# Quantum Fisher information of a spin ring from two susceptibility lines

## Data and unknowns

I want to infer from the dynamic spin susceptibility of a spin-1/2 antiferromagnet how many of its spins are entangled with one another. My model sample consists of identical, uncoupled rings of four spins, in thermal equilibrium at zero field, each with

$$H=J(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_4+\mathbf S_4\cdot\mathbf S_1),\qquad J>0 .$$

Spin operators are dimensionless, with $S^z=\pm1/2$. The probe couples to the staggered component $G=S_1^z-S_2^z+S_3^z-S_4^z$. The recorded spectrum is the absorptive susceptibility $\chi''(E)$ of $G$ times an unknown scale factor, which I take to be independent of the energy transfer $E$.

The following data are made for this exercise. The spectrum has two lines, at $E_a=$ 12.1 ± 0.1 meV and $E_b=$ 23.9 ± 0.3 meV. Three runs at unrecorded temperatures give these background-free areas, in a common arbitrary unit:

| Run | Lower line $I_a$ | Upper line $I_b$ |
|---|---|---|
| 1 | 1140 ± 20 | 56 ± 6 |
| 2 | 672 ± 14 | 156 ± 7 |
| 3 | 290 ± 9 | 162 ± 7 |

I treat all quoted errors as independent standard deviations. The unknowns are $J$, the scale factor, the three temperatures and the quantum Fisher information of each state.

## From fidelity to the Bures metric

I define the fidelity and the squared Bures distance of two density operators by

$$\mathcal F=\Big(\mathrm{Tr}\sqrt{\sqrt\rho\,\sigma\sqrt\rho}\Big)^2,\qquad d_B^2=2\big(1-\sqrt{\mathcal F}\big).$$

Let $\rho=\sum_ip_i|i\rangle\langle i|$ with every $p_i>0$, as holds for the ring at $T>0$, and let $\sigma=\rho+d\rho$ with $d\rho$ Hermitian and traceless. I write the outer square root as $\rho+X+Y+\dots$, with $X$ of first and $Y$ of second order in $d\rho$. Squaring and comparing orders gives

$$\rho X+X\rho=\sqrt\rho\,d\rho\,\sqrt\rho,\qquad \rho Y+Y\rho=-X^2 .$$

In the eigenbasis of $\rho$, $X_{ij}=\sqrt{p_ip_j}\,d\rho_{ij}/(p_i+p_j)$, so $\mathrm{Tr}X=\tfrac12\mathrm{Tr}\,d\rho=0$. The second equation gives

$$\mathrm{Tr}Y=-\sum_i\frac{(X^2)_{ii}}{2p_i}=-\frac12\sum_{ij}\frac{p_j|d\rho_{ij}|^2}{(p_i+p_j)^2}=-\frac14\sum_{ij}\frac{|d\rho_{ij}|^2}{p_i+p_j},$$

where the last step symmetrises in $i$ and $j$. To second order $d_B^2=-2\,\mathrm{Tr}Y$. For a smooth family $\rho(\theta)$ with derivative $\rho'$, this line element defines the quantum Fisher information $F_Q$:

$$ds^2=\frac12\sum_{ij}\frac{|\langle i|d\rho|j\rangle|^2}{p_i+p_j}=\frac{F_Q}{4}\,d\theta^2,\qquad F_Q=2\sum_{ij}\frac{|\rho'_{ij}|^2}{p_i+p_j}.\tag{1}$$

For the unitary encoding $\rho(\theta)=e^{-i\theta G}\rho\,e^{i\theta G}$ I have $\rho'=-i[G,\rho]$, hence $\rho'_{ij}=i(p_i-p_j)G_{ij}$ and

$$F_Q=2\sum_{ij}\frac{(p_i-p_j)^2}{p_i+p_j}\,|G_{ij}|^2\le4\,\mathrm{Var}\,G .\tag{2}$$

To get the inequality I replace $G$ by $G-\langle G\rangle$, which leaves the sum unchanged, and use $(p_i-p_j)^2\le(p_i+p_j)^2$. I extend (2) to states of lower rank by omitting terms with $p_i+p_j=0$, for which $\rho'_{ij}$ vanishes.

For one spin, $\rho=(1+\mathbf r\cdot\boldsymbol\sigma)/2$ with Pauli matrices $\boldsymbol\sigma$ and $r<1$ has eigenvalues $(1\pm r)/2$. I split $\mathbf r'$ into parts along and across $\mathbf r$. The diagonal terms of (1) contribute $r_\parallel'^2/(1-r^2)$ and the off-diagonal terms $r_\perp'^2$, so

$$F_Q=|\mathbf r'|^2+\frac{(\mathbf r\cdot\mathbf r')^2}{1-r^2}.\tag{3}$$

A rotation about $z$ has $\mathbf r\cdot\mathbf r'=0$ and gives $F_Q=r_x^2+r_y^2\le1$. The thermal state of the ring is invariant under global spin rotations, so each of its spins has $\mathbf r=0$. By (3) a single spin then carries no information on $\theta$, and the ring's $F_Q$ resides in correlations.

## The entanglement witness

For Hermitian $L$, $\mathrm{Tr}\,\rho L^2=\tfrac12\sum_{ij}(p_i+p_j)|L_{ij}|^2$. Completing the square in each $L_{ij}$ shows that

$$F_Q=\max_L\big[2\,\mathrm{Tr}\,\rho'L-\mathrm{Tr}\,\rho L^2\big],$$

with the maximum at $L_{ij}=2\rho'_{ij}/(p_i+p_j)$. For unitary encoding the bracket is linear in $\rho$. A maximum of linear functions is convex, so the $F_Q$ of a mixture cannot exceed the largest $F_Q$ among its components.

Now I take a pure state that is a product over blocks of $n_1,n_2,\dots$ spins. The variances of the blocks add. The part of $G$ in block $l$ has its spectrum between $-n_l/2$ and $n_l/2$, so its variance is at most $n_l^2/4$, and (2) gives $F_Q\le\sum_ln_l^2$. By convexity the largest such sum also bounds mixtures. For the information per spin, $f=F_Q/4$, I obtain:

| Largest block allowed | Partition with the largest sum | Bound |
|---|---|---|
| one spin (separable) | 1+1+1+1 | $f\le1$ |
| two spins | 2+2 | $f\le2$ |
| three spins | 3+1 | $f\le5/2$ |

A value above 1, 2 or 5/2 therefore certifies entanglement among at least two, three or four spins, respectively.

To connect $f$ to the spectrum I use the Kubo formula for linear response to a perturbation $-h(t)G$, with energy eigenvalues $E_i$ and Boltzmann weights $p_i$:

$$\chi''(E)=\pi\sum_{ij}(p_i-p_j)\,|G_{ij}|^2\,\delta(E-E_j+E_i).$$

These weights obey $(p_i-p_j)/(p_i+p_j)=\tanh[(E_j-E_i)/2k_BT]$. Each pair of levels appears twice in (2) and once in $\chi''$ at positive $E$, so

$$F_Q=\frac4\pi\int_0^\infty dE\,\tanh\!\Big(\frac{E}{2k_BT}\Big)\chi''(E).\tag{4}$$

Equation (4) needs the temperature and the absolute scale of $\chi''$, and I have to extract both through the model.

## The forward model

With $\mathbf S_A=\mathbf S_1+\mathbf S_3$ and $\mathbf S_B=\mathbf S_2+\mathbf S_4$, I have $H=J\,\mathbf S_A\cdot\mathbf S_B$ and $G=S_A^z-S_B^z$. For total spin $S$ the energy is

$$\tfrac12J\,[S(S+1)-S_A(S_A+1)-S_B(S_B+1)].$$

The sector $S_A=S_B=1$ contains a singlet at $-2J$, a triplet at $-J$ and a quintet at $+J$. The other seven states have $S_A=0$ or $S_B=0$ and zero energy. With $x=J/k_BT$ and $u=e^{-x}$, a state lying $nJ$ above the singlet has probability $u^n/z$, where

$$z=1+3u+7u^2+5u^3 .$$

$G$ conserves $S_A$ and $S_B$, so the seven zero-energy states contribute no inelastic line. In the remaining sector I use product states $|m_A,m_B\rangle$, on which $G$ equals $m_A-m_B$:

- $G$ maps the singlet $(|1,-1\rangle-|0,0\rangle+|-1,1\rangle)/\sqrt3$ to $\sqrt{8/3}$ times the triplet state $(|1,-1\rangle-|-1,1\rangle)/\sqrt2$.
- It maps that triplet state to a vector of squared norm 4 that is even under exchange of $A$ and $B$. Of this, 8/3 lies in the singlet and the remaining 4/3 in the quintet.
- It maps each of the other two triplet states to a normalised quintet state.

The summed squared matrix elements are thus 8/3 for the line at $E_a=J$ and 10/3 for the line at $E_b=2J$. The weights $W=\pi^{-1}\int\chi''dE$ of the two lines are

$$W_a=\frac{8(1-u)}{3z},\qquad W_b=\frac{10(u-u^3)}{3z},\tag{5}$$

and I define the scale factor $A$ by $I_a=AW_a$ and $I_b=AW_b$. Equation (4) becomes $f=W_a\tanh(x/2)+W_b\tanh x$, or

$$f(u)=\frac{Q(u)}{z},\qquad Q=\frac83\,\frac{(1-u)^2}{1+u}+\frac{10}3\,\frac{u(1-u^2)^2}{1+u^2}.\tag{6}$$

## Inversion

The line positions, with errors $s_a$ and $s_b$, give $J$ by weighted least squares:

$$J=\frac{E_a/s_a^2+2E_b/s_b^2}{1/s_a^2+4/s_b^2},\qquad \sigma_J=\Big(\frac1{s_a^2}+\frac4{s_b^2}\Big)^{-1/2}.$$

I find $J=$ 12.05 ± 0.08 meV. The model requires $E_b-2E_a=0$, and the data depart from this by 0.83 standard deviations of that difference.

In the ratio of the areas both $A$ and $z$ cancel:

$$R=\frac{I_b}{I_a}=\frac54\,u(1+u),\qquad u=\frac12\Big(\sqrt{1+\frac{16R}5}-1\Big).\tag{7}$$

$R$ increases with $u$, so every ratio between 0 and 5/2 belongs to one positive temperature. From $u$ I get $x=-\ln u$, $T=J/(k_Bx)$, $A=I_a/W_a(u)$ and $f(u)$. By (6) and (7), $f$ is a function of $R$ alone, and the error of $J$ does not enter it.

## How the errors carry through

I work to first order in the errors of the data. With area errors $\sigma_a$ and $\sigma_b$, the relative change of the ratio and its variance are

$$\epsilon=\frac{\delta I_b}{I_b}-\frac{\delta I_a}{I_a},\qquad \sigma_\epsilon^2=\Big(\frac{\sigma_a}{I_a}\Big)^2+\Big(\frac{\sigma_b}{I_b}\Big)^2 .$$

Differentiating (7) gives $\delta u=g\epsilon$ with $g=u(1+u)/(1+2u)$, so $\sigma_u=g\sigma_\epsilon$. With primes now denoting $d/du$, the error of the witness is

$$\sigma_f=|f'|\,g\,\sigma_\epsilon,\qquad f'=\frac{Q'-fz'}{z},\tag{8}$$

where $z'=3+14u+15u^2$ and

$$Q'=-\frac83\,\frac{(1-u)(3+u)}{(1+u)^2}+\frac{10}3\,\frac{(1-u^2)(1-6u^2-3u^4)}{(1+u^2)^2}.$$

The temperature changes by $\delta T/T=\delta J/J+\delta u/(ux)$. Positions and areas are independent, so

$$\Big(\frac{\sigma_T}{T}\Big)^2=\Big(\frac{\sigma_J}{J}\Big)^2+\Big(\frac{\sigma_u}{ux}\Big)^2 ,$$

and the first term is common to all three runs.

The scale factor depends on $I_a$ both directly and through $u$. From (5), $\delta A/A=\delta I_a/I_a+b\epsilon$ with $b=g\,[1/(1-u)+z'/z]$. Collecting the two contributions of $\delta I_a$ before squaring gives

$$\Big(\frac{\sigma_A}{A}\Big)^2=(1-b)^2\Big(\frac{\sigma_a}{I_a}\Big)^2+b^2\Big(\frac{\sigma_b}{I_b}\Big)^2 .$$

## Inferred parameters and verdict

| Run | $u$ | $T$ (K) | $A$ | $f$ |
|---|---|---|---|---|
| 1 | 0.038 ± 0.004 | 42.7 ± 1.4 | 499 ± 11 | 2.23 ± 0.04 |
| 2 | 0.160 ± 0.007 | 76.4 ± 1.9 | 504 ± 15 | 1.26 ± 0.04 |
| 3 | 0.335 ± 0.014 | 127.8 ± 5.0 | 487 ± 26 | 0.56 ± 0.04 |

I inverted each run separately, so the requirement of a common $A$ tests the model. The inverse-variance mean is 500 ± 8. The squared normalised residuals sum to 0.33 for two degrees of freedom, so the three values are consistent.

Within the ring model I conclude:

- In run 1, $f$ exceeds 2 by 5.5 standard deviations, which certifies entanglement among at least three spins. It lies below 5/2, so four-spin entanglement is not certified.
- In run 2, $f$ exceeds 1 by 6.4 standard deviations and lies below 2, which certifies entanglement among at least two spins.
- In run 3, $f$ lies below 1. The bound is a necessary condition for separability, so meeting it leaves the question open.

In run 1 the upper line supplies 97 percent of the variance of $f$. Shifting $\ln R$ by $\pm\sigma_\epsilon$ in that run and repeating the nonlinear inversion gives $f=$ 2.185 and 2.268. Half their difference agrees with (8) to within one percent.

Solving (6) numerically, I find a crossing $f=2$ at 49.9 K and a crossing $f=1$ at 89.7 K, both with the relative error of $J$. Unequal detection efficiencies for the two lines would multiply $R$ by a constant factor. Correcting $R$ upward by a factor of 1.64 would put run 1 on its bound $f=2$, and a factor of 1.37 would put run 2 on its bound $f=1$.

A plateau at $f=8/3$, above the bound 5/2, marks the lowest temperatures, where the witness would certify entanglement among all four spins. The curve is (6) plotted against $T$ at fixed $J=$ 12.05 meV, and on warming it falls through the bounds 5/2, 2 and 1 in turn. The three runs lie on it by construction, with run 1 between 5/2 and 2, run 2 between 2 and 1, and run 3 below the separable bound.

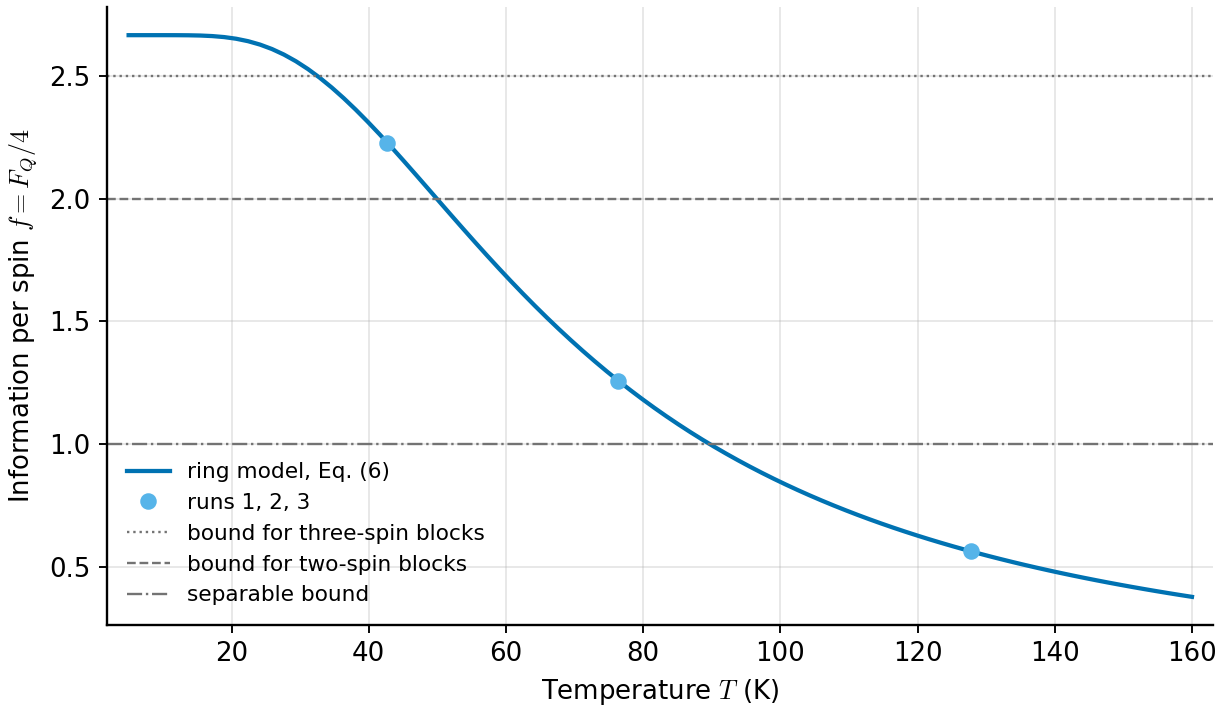

## The same metric as a limit on thermometry

Finally I take $\theta=T$ with $H$ independent of temperature. The eigenvectors stay fixed and $\partial_Tp_i=p_i(E_i-\langle H\rangle)/k_BT^2$. Equation (1) reduces to its diagonal terms:

$$F_Q^{(T)}=\sum_i\frac{(\partial_Tp_i)^2}{p_i}=\frac{\mathrm{Var}\,H}{k_B^2T^4}=\frac{C}{k_BT^2},$$

where $C=\partial_T\langle H\rangle=\mathrm{Var}\,H/k_BT^2$ is the heat capacity. For one ring,

$$\frac C{k_B}=x^2\left[\frac{3u+28u^2+45u^3}{z}-\Big(\frac{3u+14u^2+15u^3}{z}\Big)^2\right].$$

For an unbiased estimate from $M$ independent copies of the thermal state, that is, $M$ rings each measured once, with known $J$, the quantum Cramér–Rao theorem gives $\sigma_T^2\ge1/(MF_Q^{(T)})$, that is, $\sigma_T/T\ge\sqrt{k_B/(MC)}$. At known $J$ my area ratios give the relative error $\eta=\sigma_u/(ux)$. With each ring measured once, an unbiased estimate that matches this precision needs at least $M_{\min}=k_B/(C\eta^2)$ rings:

| Run | $C/k_B$ | $\eta$ (percent) | $M_{\min}$ |
|---|---|---|---|
| 1 | 1.34 | 3.2 | 730 |
| 2 | 1.80 | 2.4 | 990 |
| 3 | 1.02 | 3.9 | 650 |